BITLINE TWISTING: HOW A SENSED PAIR RESPONDS WHEN THE PATTERN IS DISTURBED

The question

A folded array of 8F² cells has its bitlines divided into four equal segments. The crossings between segments are placed so that moving neighbours induce no differential voltage on a floating bitline pair. One thing is then changed. Which sign does the induced voltage take, and how large is it? Each of the eight changes below starts again from the undisturbed array and is answered first by reasoning, then by calculation.

The array

Each pair has a true line T and a complement line B on two adjacent tracks. Pairs 1, 2 and 3 lie side by side from left to right. Pair 2 is the victim; it lies inside the array and both its lines float. Pairs 1 and 3 are the aggressors, and their voltages are imposed.

The polarity of a pair is +1 where T is on its left track and −1 where T is on its right track. Pairs 1 and 3 share the polarity a(x), and pair 2 has b(x). The patterns alternate in this way across the array. A crossing exchanges T and B and reverses the polarity.

Segment    1   2   3   4
a          +   +   −   −
b          +   −   −   +
ab         +   −   +   −

Pairs 1 and 3 thus cross once, at the middle. Pair 2 crosses at one quarter and at three quarters of the length.

An 8F² cell measures 2F across the tracks and 4F along them. Two wordlines cross that length, its own and a passing one, so the wordline spacing is 2F. The array has 512 wordlines, and a segment spans 128 of them. Lengths along the bitline can therefore be counted in wordlines.

Premises of the model:
• Coupling acts between adjacent tracks and is uniform along the length. Over the full length it amounts to C_c = 8 fF (assumed).
• Each victim line has the capacitance C_g = 60 fF (assumed) to conductors at fixed voltage. This includes the opened cell on T2 and an equal reference cell on B2, each of C_s = 25 fF (assumed).
• Each line has one voltage along its whole length, and crossings have no length and no capacitance of their own.
• All capacitances are constant, so the induced voltage adds to the read signal.

The result

Let v be the induced change of V(T2) − V(B2). For an aggressor pair, let m be the mean of the voltage changes of its two lines, and d the change of T minus the change of B.

The right track of pair 1 changes by m₁ − ½a·d₁. The left track of pair 3 changes by m₃ + ½a·d₃. Where b = +1, T2 faces pair 1 and B2 faces pair 3; where b = −1, the two are exchanged. The charge q_T coupled to T2 minus the charge q_B coupled to B2 is therefore

q_T − q_B = C_c · [⟨b⟩(m₁ − m₃) − ½⟨ab⟩(d₁ + d₃)],

where ⟨ ⟩ is the average over the length.

At every point a victim line has two adjacent lines, its mate and one aggressor line. Charge conservation on the floating lines gives

(C_g + 2C_c)·v_T − C_c·v_B = q_T
(C_g + 2C_c)·v_B − C_c·v_T = q_B.

Subtracting the second from the first gives

v = κ · [⟨b⟩(m₁ − m₃) − ½⟨ab⟩(d₁ + d₃)],   κ = C_c/(C_g + 3C_c).   (1)

For arbitrary motion of the aggressors, v vanishes if and only if ⟨b⟩ = 0 and ⟨ab⟩ = 0. When the roles are exchanged and pair 1 is the victim, the same argument requires ⟨a⟩ = 0 and ⟨ab⟩ = 0. Adjacent pairs thus leave each other undisturbed when

⟨a⟩ = ⟨b⟩ = ⟨ab⟩ = 0.   (2)

Why four segments? The pair (a, b) can take four values: (+,+), (+,−), (−,+) and (−,−). Their fractions of the length add up to 1, and (2) supplies three more linear equations. The unique solution is 1/4 for each fraction. All four values must occur, so at least four segments are needed. With four equal segments, each value takes one of them. The table above is such an arrangement.

Two test motions

Swing: pairs 1 and 3 are both sensed with T high, while pair 2 still floats. From a precharge at V_DD/2, T1 and T3 rise by V_DD/2, and B1 and B3 fall by the same amount. Then m₁ = m₃ = 0 and d₁ = d₃ = V_DD, with V_DD = 1.2 V.

Lift: both lines of pair 1 rise by u = 100 mV, and pair 3 rests. Then m₁ = u, and the other three quantities are zero.

Equation (1) becomes

swing: v = −κ⟨ab⟩V_DD
lift:  v = +κ⟨b⟩u.   (3)

The model values give κ = 0.0952. The two scales of the problem are κV_DD = 114 mV and κu = 9.52 mV. In the undisturbed array both responses are zero.

The cell being read is on T2. A stored 1 gives a positive signal V(T2) − V(B2), so a negative v reduces it. A stored 0 gives a negative signal, and a negative v enlarges its magnitude.

Change 1: stronger coupling everywhere

The coupling C_c is doubled along the whole length.

Reasoning. Every aggressor line still faces T2 and B2 over equal lengths. In a lift both victim lines receive more charge, but the same amount; in a swing neither receives any net charge. There should be no response.

Calculation. Doubling C_c changes κ from 0.0952 to 0.148. The averages ⟨b⟩ and ⟨ab⟩ contain no capacitance and remain zero. Equation (3) gives v = 0 for swing and for lift. The cancellation rests on the pattern, not on weak coupling.

Change 2: one pattern for all pairs

Pair 2 receives pattern a, so that all pairs cross at the middle.

Reasoning. Wherever pairs 1 and 2 face each other, unlike names now meet: B1 lies beside T2 in the first half, and T1 beside B2 in the second. The same holds between pairs 2 and 3. In a swing, the falling B lines pull T2 down and the rising T lines pull B2 up. The response is negative. In a lift, pair 1 faces T2 and B2 over equal lengths, so nothing remains.

Calculation. With b = a, ⟨b⟩ = 0 and ⟨ab⟩ = ⟨a²⟩ = 1. Hence

swing: v = −κV_DD = −114 mV
lift:  v = 0.

Straight lines throughout also have ab = 1, so they give the same swing response. A crossing shared by all pairs at the middle removes the response to a lift and leaves the response to a swing untouched. If pair 3 is sensed the other way, d₃ = −d₁ and the two contributions cancel. The value above therefore belongs to neighbours sensed alike.

Change 3: a straight victim

Pair 2 loses both crossings, so b = +1 everywhere. Pairs 1 and 3 keep theirs.

Reasoning. T2 now faces pair 1 along its full length. The crossing in pair 1 presents B1 for one half and T1 for the other. In a swing these move oppositely, and their effects on T2 cancel. The same happens between B2 and pair 3. In a lift, however, both lines of pair 1 rise, and they raise T2 without directly coupling to B2. The response to a lift is positive.

Calculation. ⟨b⟩ = 1 and ⟨ab⟩ = ⟨a⟩ = 0. Hence

swing: v = 0
lift:  v = +κu = 9.52 mV.

Lifting pair 3 instead of pair 1 reverses the sign, because m₃ enters (1) with a minus sign. Lifting both equally gives zero. Changes 2 and 3 separate the two conditions on the victim: ⟨ab⟩ = 0 handles opposite motion of an aggressor's lines, and ⟨b⟩ = 0 handles their common motion.

Change 4: one crossing lost

Pair 2 keeps its crossing at one quarter but loses the one at three quarters. Its pattern becomes + − − −.

Reasoning. The first three segments are as before, so the response comes from segment 4. There T1 used to face T2 and now faces B2. On the other side, B3 used to face B2 and now faces T2. In a swing, T1 raises B2 and B3 lowers T2, and both effects make v negative. In a lift, the rising T1 also favours B2, so that response is negative too.

Calculation. ⟨b⟩ = (1 − 1 − 1 − 1)/4 = −1/2. The product ab is + − + +, so ⟨ab⟩ = +1/2. Hence

swing: v = −½κV_DD = −57.1 mV
lift:  v = −½κu = −4.76 mV.

One missing crossing violates both conditions and brings back half of the swing response found in Change 2.

Change 5: the victim's crossings shifted together

Both crossings of pair 2 move to the right by n = 16 wordlines. Pairs 1 and 3 stay as they are.

Reasoning. The shift leaves T2 on the left track for half of the length, because what the first crossing adds the second removes. There should be no response to a lift. The product ab behaves differently. In the strip passed by the first crossing, a = +1 and b turns from − to +. In the strip passed by the second, a = −1 and b turns from + to −. In both strips ab turns from −1 to +1. The two contributions add, and the response to a swing is negative.

Calculation. Let N be the number of wordlines. Each strip occupies the fraction n/N and changes ab by 2. Thus ⟨b⟩ = 0 and ⟨ab⟩ = 4n/N = 0.125. Hence

swing: v = −4κ(n/N)V_DD = −14.3 mV
lift:  v = 0.

A shift to the left by the same distance reverses the sign. The formula holds for shifts up to one segment. At n = N/4 it gives ⟨ab⟩ = 1, and the shifted pattern b has become a, which is Change 2. Equal lengths on both tracks are thus not enough: the position of the crossings relative to the neighbours also matters.

Change 6: stronger coupling in one segment

The coupling per length rises by a fraction ε = 20 % in segment 1. It stays as it was in segments 2 to 4, and C_g is held fixed.

Reasoning. The four segments no longer carry equal weight. The excess acts as if segment 1 stood alone with a small coupling. There a = b = +1, so B1 faces T2 and T3 faces B2. In a swing, B1 pulls T2 down and T3 pulls B2 up, which gives a negative response. In a lift, B1 rises and takes T2 with it, which gives a positive one.

Calculation. The averages in (1) must now be weighted with the local coupling. The excess charge weight is εC_c/4 for b as well as for ab. The total adjacent-track coupling becomes C_c(1 + ε/4), which changes the denominator as well. With κ′ = C_c/[C_g + 3C_c(1 + ε/4)],

swing: v = −κ′(ε/4)V_DD = −5.63 mV
lift:  v = +κ′(ε/4)u = 0.469 mV.

If the excess lies in segment 2 instead, b and ab are both −1 there, and both responses change sign. Compare this with Change 1: a uniform increase has no effect, while this uneven one does.

Change 7: coupling to the second-nearest track

Lines two tracks apart now have a coupling C₂ = 1 fF (assumed) over the full length. All other capacitances stay the same.

Reasoning. Tracks two apart occupy the same side of their pairs: left couples to left, and right to right. A common motion of an aggressor pair therefore acts equally on both victim lines at every point. An opposite motion acts with the sign of ab, and ab averages to zero. There should be no response, even though a premise of the result has been dropped.

Calculation. The left and right tracks of pair 1 change by m₁ + ½a·d₁ and m₁ − ½a·d₁. Their difference is a·d₁, and it acts on T2 minus B2 with the sign b. Pair 3 acts in the same way. The additional charge difference is

C₂⟨ab⟩(d₁ + d₃) = 0,

so v = 0 for swing and for lift.

The new coupling becomes visible when it is combined with Change 2, where ⟨ab⟩ = 1. Its charge has the opposite sign to that of the nearest tracks. Each victim line also gains 2C₂ in total capacitance. The swing then gives

v = −(C_c − 2C₂)V_DD/(C_g + 3C_c + 2C₂) = −83.7 mV,

which is smaller in magnitude than the −114 mV without C₂.

Change 8: no reference cell

The reference cell is removed from B2. The capacitance of B2 to fixed conductors drops to C_g − C_s, and that of T2 remains C_g.

Reasoning. The crossings are untouched, so T2 and B2 still receive equal charges. Equal charges on unequal capacitances give unequal voltages, and the lighter line B2 moves further. A lift raises B2 more than T2, so the response is negative. In a swing, each victim line faces rising and falling lines over equal lengths. It receives no net charge, and there is nothing to convert into a voltage.

Calculation. Under (2) the coupled charges are q_T = q_B = ½C_c(m₁ + m₃). This is ½C_c·u in a lift and zero in a swing. With K = C_g + 2C_c, charge conservation reads

K·v_T − C_c·v_B = ½C_c·u
(K − C_s)·v_B − C_c·v_T = ½C_c·u.

Solving for v = v_T − v_B gives

swing: v = 0
lift:  v = −½C_c·C_s·u/[K(K − C_s) − C_c²] = −2.62 mV.

Condition (2) makes the coupled charges equal. Equal capacitances of the two victim lines then turn equal charges into equal voltages. 

Summary of responses

Change                                   Swing / Lift
1  C_c doubled everywhere                0 / 0
2  one pattern for all pairs             −114 mV / 0
3  straight victim                       0 / 9.52 mV
4  one crossing lost                     −57.1 mV / −4.76 mV
5  crossings shifted by 16 wordlines        −14.3 mV / 0
6  coupling up 20 % in segment 1          −5.63 mV / 0.469 mV
7  second-nearest coupling added         0 / 0
8  reference cell removed                0 / −2.62 mV

To predict the sign for another disturbance of the pattern, find the stretch where the polarity or the weight has changed. Read off how ⟨b⟩ and ⟨ab⟩ move: a positive ⟨ab⟩ gives a negative response to a swing, and a positive ⟨b⟩ gives a positive response to a lift of pair 1. The size is the affected average times κV_DD or κu; where the weight has changed, the denominator of κ contains the changed total coupling, as in Change 6.

The swing response of the undisturbed array stays at zero for every coupling, while the three disturbed patterns give responses that become more negative as C_c grows. The curves show v against C_c for the undisturbed array and for Changes 2, 4 and 5, with C_g = 60 fF, V_DD = 1.2 V and, in Change 5, a shift of 16 wordlines held fixed. At each coupling their sizes are in the ratio of ⟨ab⟩, and they grow less than in proportion to C_c because C_c also enters the denominator of κ.

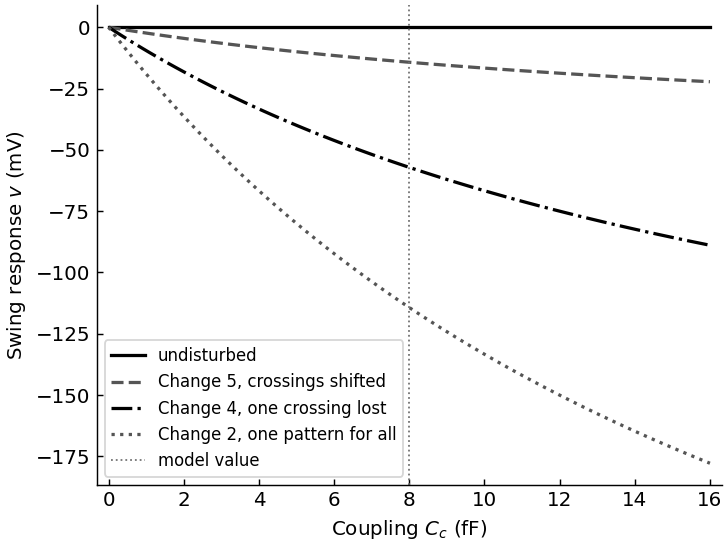

